A light atom sits in a chain of heavier ones, with identical springs between all nearest neighbours. One vibration of this model chain lies above the whole band of host frequencies and is concentrated on the light atom, the defect. Make the defect heavier by $\Delta M'$, as an isotope substitution would, and the frequency drops. The figure compares two estimates of that fractional drop with the exact result. The curves are for an endless chain; the black points come from a ring of 120 atoms.

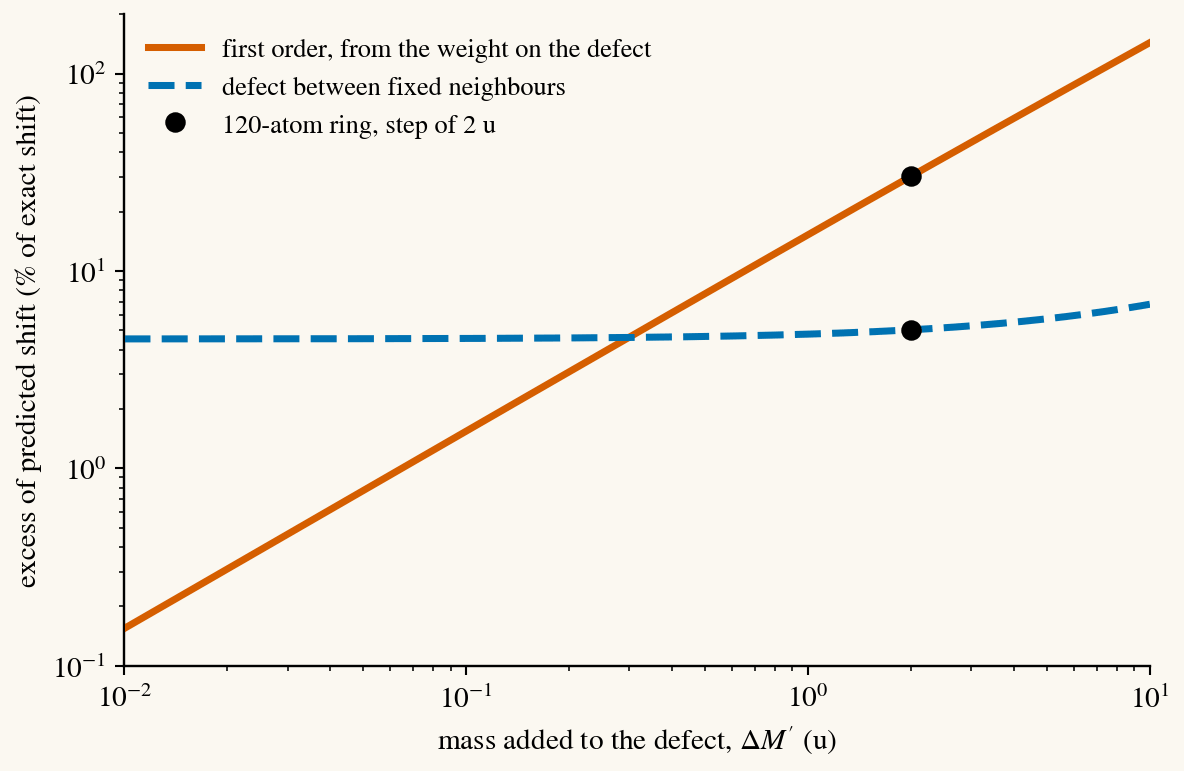

**Exercise**

Let $M'$ be the original mass of the defect and $w$ its share of the kinetic energy in the vibration, with $0<w<1$. The two estimates of the size of the fractional drop are

$$\text{first order:}\quad \frac{w}{2}\,\frac{\Delta M'}{M'},\qquad\qquad \text{fixed neighbours:}\quad 1-\sqrt{\frac{M'}{M'+\Delta M'}} .$$

The vertical axis shows by what percentage each estimate exceeds the exact drop.

Away from the defect, successive atoms move in opposite directions, and their displacements shrink by a constant factor $q$ per atom. Force balance in this chain gives two relations:

$$q = 1-w,\qquad\qquad \frac{\nu}{\nu_{\text{top}}}=\frac{1+q}{2\sqrt{q}},$$

where $\nu$ is the frequency of the vibration before the mass is added and $\nu_{\text{top}}$ is the upper edge of the host band.

You are given neither the masses nor the spring constant.

1. Use the figure to find $w$. Justify your choice of curve and of the place where you read it.
2. How many times higher than the top of the host band does the vibration lie?
3. Suppose that the only isotope available adds 2 u. Put the corresponding fixed-neighbour excess through the same steps. What frequency ratio do you get, and why does it differ from your answer to part 2?

**Worked solution**

**1. From isotope shift to energy share.** Start with the orange line. Towards the left it falls by a factor of ten for each factor of ten in added mass. Its relative error is therefore proportional to $\Delta M'$ and vanishes for a small enough step. In that limit the exact drop is $w\,\Delta M'/(2M')$.

The blue curve behaves differently: it levels off at a finite excess. For small steps the fixed-neighbour estimate becomes $\Delta M'/(2M')$, so its ratio to the exact drop is

$$\frac{\Delta M'/(2M')}{w\,\Delta M'/(2M')}=\frac{1}{w}.$$

The unknown mass cancels. The height of the blue plateau, written as a fraction $e$, is $1/w-1$. Reading it at the left edge gives $e\approx0.045$, and hence

$$w=\frac{1}{1+e}\approx\frac{1}{1.045}\approx0.957 .$$

The plateau also has a direct meaning. Since $1/w-1=(1-w)/w$, it is the kinetic energy of all the host atoms together divided by that of the defect. Holding the neighbours still leaves out precisely this energy. The omission doesn't fade as the added mass becomes small, because the neighbours were already moving before any mass was added.

**2. From energy share to position above the band.** The decay factor is

$$q=1-w\approx0.043 .$$

Each nearest neighbour therefore moves only about 4 % as far as the defect, in the opposite direction. The frequency ratio follows:

$$\frac{\nu}{\nu_{\text{top}}}\approx\frac{1.043}{2\sqrt{0.043}}\approx2.5 .$$

A separate calculation of the vibrations of the 120-atom ring gives 2.507.

The two ends of this argument would be obtained by different measurements. One compares the frequencies of two isotopes; the other compares one frequency with the edge of the host spectrum. They are linked because both depend on how quickly the motion dies away from the defect. A vibration farther above the band is more tightly confined, leaves less energy in the host and brings the blue plateau closer to zero.

The result is also forgiving of the reading. For small $q$, the frequency ratio varies roughly as $1/\sqrt{q}$, so a 5 % relative error in the plateau height changes the answer by only about 2 to 3 %.

The numerical link belongs to this chain, with its equal springs and nearest-neighbour forces. In a real crystal, the relation between confinement and frequency would have to be worked out for that crystal's own force constants and structure.

**3. With a step of 2 u.** The lower black point lies at about 5.0 %. Treating this as if it were the plateau gives

$$w\approx\frac{1}{1.050}\approx0.952,\qquad q\approx0.048,\qquad \frac{\nu}{\nu_{\text{top}}}\approx\frac{1.048}{2\sqrt{0.048}}\approx2.4 .$$

This is about 4 % below the ring's value. As the defect gains mass, the vibration moves down towards the band and spreads farther into the host. The neighbours take a growing share of the energy, which is why the blue curve turns upwards on the right. A finite step includes some of this change, so it makes the original vibration appear less confined, and closer to the band, than it was.

The upper black point shows how differently the other estimate responds to the same step. Its formula contains the correct initial $w$, but it extends the initial rate of change in a straight line. To the right of the crossing, that costs more accuracy than ignoring the neighbours' motion altogether.

The calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The machine was shared, so the time is rough.
